# How do two iterations of a random spin Hamiltonian give the double-commutator relaxation equation?

**Question.** I have a spin Hamiltonian $H=H_0+H_1(t)$, where $H_1(t)$ is random with zero mean. Iterating the equation of motion twice leaves the initial density operator $\rho(0)$ on the right, yet the Redfield equation has $\rho(t)$ there, and its time integral runs to infinity. What justifies both changes? How does the equation look in eigenoperators of $H_0$? And what does it give for VO$^{2+}$ in water, where tumbling modulates anisotropic $g$ and hyperfine tensors?

---

**Answer.** The change from $\rho(0)$ to $\rho(t)$ comes from inverting the averaged series order by order. The infinite limit comes from the finite memory of the noise.

## Conventions and premises

Hamiltonians are divided by $\hbar$, so they are angular frequencies. A tilde marks the interaction frame,
$$\tilde X(t)=e^{iH_0t}X(t)e^{-iH_0t},$$
and $\langle\cdots\rangle$ is the average over realisations of the noise. The quantity sought is $\sigma(t)=\langle\tilde\rho(t)\rangle$.

1. The spin space is finite-dimensional and $H_0$ is constant. $H_1(t)$ is Hermitian, with classical, stationary random coefficients and $\langle H_1(t)\rangle=0$.
2. $\rho(0)$ is the same in every realisation.
3. The noise has a memory time $\tau$: an average of a product factorises when its times fall into two groups separated by a gap much longer than $\tau$.
4. If $\Delta$ is the typical size of $H_1$, then $\Delta\tau\ll1$. Times of interest satisfy $t\gg\tau$.

## Step 1: equation of motion

Differentiate $\tilde\rho$ and insert $\dot\rho=-i[H_0+H_1,\rho]$. The two $H_0$ terms cancel, leaving
$$\frac{d\tilde\rho}{dt}=-i[\tilde H_1(t),\tilde\rho(t)]\equiv-iL(t)\tilde\rho(t),\qquad L(t)X=[\tilde H_1(t),X].$$

## Step 2: iterate and average

Repeated integration gives a time-ordered series. Since $\rho(0)$ is not random, it leaves the average:
$$\sigma(t)=\left[1-K_2(t)+iK_3(t)+K_4(t)+\dots\right]\rho(0),$$
$$K_n(t)=\int_0^t dt_1\int_0^{t_1}dt_2\cdots\int_0^{t_{n-1}}dt_n\,\langle L(t_1)L(t_2)\cdots L(t_n)\rangle .$$
The first-order term is absent because $\langle L\rangle=0$.

## Step 3: replace $\rho(0)$ by $\sigma(t)$

Inverting the series gives $\rho(0)=[1+K_2+\dots]\sigma(t)$. Put this into the time derivative of the series:
$$\frac{d\sigma}{dt}=\left[-\dot K_2+i\dot K_3+\left(\dot K_4-\dot K_2K_2\right)+\dots\right]\sigma(t).$$
So $\sigma(t)$ appears at the current time through algebra, without a separate assumption that $\rho$ and $H_1$ are uncorrelated at time $t$.

Now compare the orders. The integrand of $\dot K_3$ is $\langle L(t)L(t_1)L(t_2)\rangle$. If either gap is long, it factorises into a product containing $\langle L\rangle=0$. Writing $L_0=L(t)$ and $L_j=L(t_j)$, the integrand of the fourth-order bracket is
$$\langle L_0L_1L_2L_3\rangle-\langle L_0L_1\rangle\langle L_2L_3\rangle-\langle L_0L_2\rangle\langle L_1L_3\rangle-\langle L_0L_3\rangle\langle L_1L_2\rangle .$$
The three products arise from the three ways of interleaving the times in $\dot K_2K_2$. A long gap in the middle makes the first two terms cancel and the others vanish. A long gap at either end makes every term vanish.

Each gap is therefore confined to a range of order $\tau$. Van Kampen's time-ordered cumulant expansion extends this clustering to all orders, so the term of order $n$ is at most of order $\Delta^n\tau^{n-1}$. This bound is smaller than that of the second-order term by $(\Delta\tau)^{n-2}$. Premise 4 justifies keeping the second order:
$$\frac{d\sigma}{dt}=-\int_0^t dt_1\,\langle L(t)L(t_1)\rangle\,\sigma(t).$$

## Step 4: extend the integral

Set $s=t-t_1$. By premises 1 and 3 the correlation vanishes for $s\gg\tau$, so for $t\gg\tau$ the upper limit can be moved to infinity:
$$\boxed{\frac{d\sigma}{dt}=-\int_0^\infty ds\,\big\langle[\tilde H_1(t),[\tilde H_1(t-s),\sigma(t)]]\big\rangle}$$

Relaxation rates are thus at most of order $\Delta^2\tau$. Their product with $\tau$ is at most of order $(\Delta\tau)^2\ll1$, which is the statement that the noise forgets much faster than the spins relax. The unit operator commutes with $\tilde H_1$, so the fully mixed state is stationary under this equation.

## Step 5: eigenoperators of $H_0$

Expand
$$H_1(t)=\sum_qF_q(t)A_q,\qquad[H_0,A_q]=\omega_qA_q .$$
Such operators exist: if $H_0|a\rangle=E_a|a\rangle$, then $|a\rangle\langle b|$ is one, with frequency $\omega_{ab}=E_a-E_b$. Because $d\tilde A_q/dt=i[H_0,\tilde A_q]=i\omega_q\tilde A_q$, it follows that $\tilde A_q(t)=e^{i\omega_qt}A_q$. Substitution into the boxed equation gives
$$\boxed{\frac{d\sigma}{dt}=-\sum_{p,q}J_{pq}(\omega_q)\,e^{i(\omega_p+\omega_q)t}\,[A_p,[A_q,\sigma]]}$$
$$J_{pq}(\omega)=\int_0^\infty ds\,\langle F_p(t)F_q(t-s)\rangle e^{-i\omega s}.$$
This $J_{pq}$ is a one-sided transform. In general it is complex.

## Step 6: decay of one coherence

Take $A_q=|a\rangle\langle b|$ and $F_q=V_{ab}(t)=\langle a|H_1(t)|b\rangle$. With $\tilde H_1'=\tilde H_1(t-s)$, the double commutator is
$$\tilde H_1\tilde H_1'\sigma-\tilde H_1\sigma\tilde H_1'-\tilde H_1'\sigma\tilde H_1+\sigma\tilde H_1'\tilde H_1 .$$
Terms that feed $\sigma_{ab}$ from another element $\sigma_{cd}$ carry the phase $e^{i(\omega_{ab}-\omega_{cd})t}$. They average out when $|\omega_{ab}-\omega_{cd}|$ is much larger than the relaxation rates. What remains is proportional to $\sigma_{ab}$ itself.

Suppose that all correlations of matrix elements decay as $e^{-s/\tau}$. Since
$$\mathrm{Re}\int_0^\infty e^{-s/\tau\pm i\omega s}ds=\frac{\tau}{1+\omega^2\tau^2}\equiv j(\omega),$$
the decay rate of $|\sigma_{ab}|$ is
$$\Gamma_{ab}=\tau\langle(V_{aa}-V_{bb})^2\rangle+\sum_{c\ne a}\langle|V_{ac}|^2\rangle j(\omega_{ac})+\sum_{c\ne b}\langle|V_{bc}|^2\rangle j(\omega_{bc}).$$
The square in the first term combines the diagonal parts of the outer products with the two middle terms $-2\tau\langle V_{aa}V_{bb}\rangle$.

## Illustration: a model of VO$^{2+}$ in water

The model has an assumed electron spin $S=1/2$, an assumed nuclear spin $I=7/2$, and axial $g$ and hyperfine tensors with a common axis $\mathbf n$. The field $B$ is along $z$. Define
$$\delta=\frac{(g_\parallel-g_\perp)\mu_BB}{\hbar},\qquad D=A_\parallel-A_\perp,\qquad Q_{ij}=n_in_j-\tfrac13\delta_{ij},$$
where $\delta_{ij}$ is the Kronecker symbol and the hyperfine constants are angular frequencies. The isotropic parts give the mean Hamiltonian, of which the model keeps
$$H_0=\omega_0S_z+aS_zI_z,\qquad\omega_0=\frac{(g_\parallel+2g_\perp)\mu_BB}{3\hbar},\qquad a=\frac{A_\parallel+2A_\perp}{3}.$$
The nuclear Zeeman term and the transverse isotropic hyperfine term are left out of the model. The anisotropic parts are
$$H_1=\delta\sum_iQ_{zi}S_i+D\sum_{ij}Q_{ij}S_iI_j .$$

Tumbling is taken as isotropic, with $\langle Q_{ij}(t)Q_{kl}(t-s)\rangle=\langle Q_{ij}Q_{kl}\rangle e^{-s/\tau}$. Averages over the sphere give $\langle Q_{ij}\rangle=0$ and
$$\langle Q_{zz}^2\rangle=\tfrac4{45},\qquad\langle Q_{xz}^2+Q_{yz}^2\rangle=\tfrac2{15},\qquad\langle|Q_{xx}-Q_{yy}-2iQ_{xy}|^2\rangle=\tfrac8{15}.$$

The line labelled $m$ is the coherence between $|a\rangle=|{+\tfrac12},m\rangle$ and $|b\rangle=|{-\tfrac12},m\rangle$, at frequency $\omega_0+am$. Isotropy about $z$ allows coupling only between coherences with equal differences in total $S_z+I_z$. Among those near $\omega_0$, these are the other lines, at spacings that are multiples of $a$. Step 6 therefore applies if $a\gg\Gamma_m$.

The contributions are as follows, with $C_\pm=I(I+1)-m(m\pm1)$.

- **Diagonal:** $V_{aa}-V_{bb}=Q_{zz}(\delta+Dm)$.
- **Electron flip, $m$ fixed:** the mean square element is $(\delta+Dm)^2/30$. It counts once from $a$ and once from $b$.
- **Nuclear flip, electron fixed:** $m\to m\pm1$ has mean square $D^2C_\pm/120$ at frequency magnitude $a/2$, from both $a$ and $b$. Also $C_++C_-=2[I(I+1)-m^2]$.
- **Both flip:** the coefficient of $S_+I_-+S_-I_+$ is $-DQ_{zz}/4$, with mean square $D^2/180$. The coefficient of $S_+I_+$ is $D(Q_{xx}-Q_{yy}-2iQ_{xy})/4$, with mean square $D^2/30$. For each sign of the nuclear step one process of each kind occurs, and the sum is $7D^2/180$.

Adding them gives
$$\begin{aligned}\Gamma_m={}&(\delta+Dm)^2\left[\tfrac4{45}\tau+\tfrac1{15}j(\omega_0+am)\right]+\tfrac{D^2}{30}\left[I(I+1)-m^2\right]j(a/2)\\&+\tfrac{7D^2}{180}\left[C_+\,j(\omega_0+am+\tfrac a2)+C_-\,j(\omega_0+am-\tfrac a2)\right].\end{aligned}$$

Take $B$ = 0.34 T and these assumed parameters: $g_\parallel$ = 1.93, $g_\perp$ = 1.98, $A_\parallel/2\pi$ = 500 MHz, $A_\perp/2\pi$ = 200 MHz and $\tau$ = 20 ps. With $T_2=1/\Gamma_m$, the model gives:

| $m$ | $\Gamma_m$ (s$^{-1}$) | $T_2$ (ns) |
|---:|---:|---:|
| $-7/2$ | 1.76 × 10⁸ | 5.69 |
| $-5/2$ | 1.39 × 10⁸ | 7.20 |
| $-3/2$ | 1.09 × 10⁸ | 9.14 |
| $-1/2$ | 8.73 × 10⁷ | 11.4 |
| $+1/2$ | 7.28 × 10⁷ | 13.7 |
| $+3/2$ | 6.58 × 10⁷ | 15.2 |
| $+5/2$ | 6.64 × 10⁷ | 15.1 |
| $+7/2$ | 7.47 × 10⁷ | 13.4 |

The $m=-7/2$ line decays fastest. There $\delta$ and $Dm$ have the same sign, so the $g$ and hyperfine modulations add.

How does the contrast between the lines depend on the field? The figure shows $\Gamma_m$ against $B$ for three lines, with $\tau$ = 20 ps and the tensors of the table held fixed. The gap between the two outer lines widens with field, and the $m=+7/2$ line goes from decaying faster than $m=+1/2$ to decaying more slowly, because its hyperfine modulation is increasingly cancelled by the growing $\delta$.

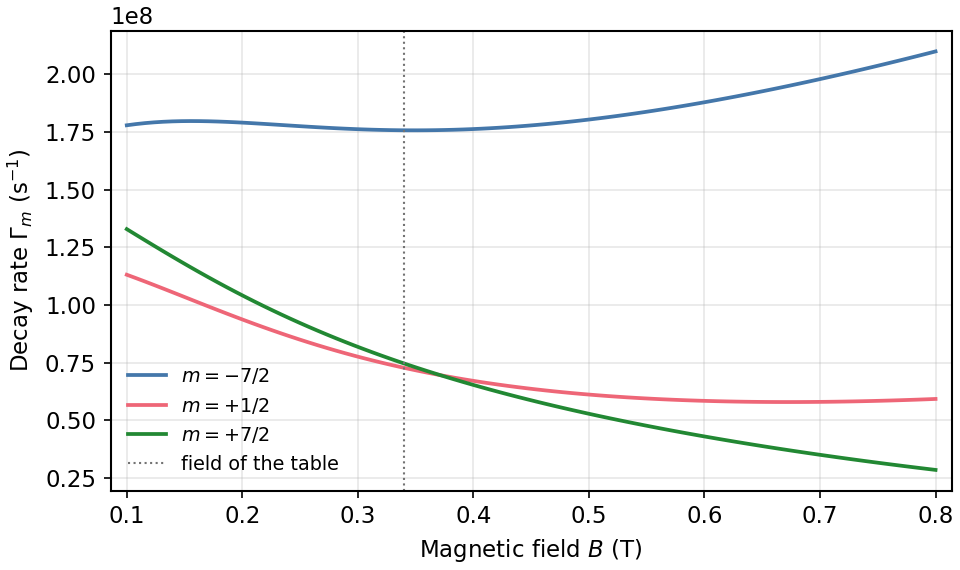

Two numbers check the premises for this line. The root-mean-square diagonal frequency shift times $\tau$ is 0.0483, which is below 1/10. The line spacing $a$ is 1.88 × 10⁹ s$^{-1}$, more than ten times $\Gamma_{-7/2}$.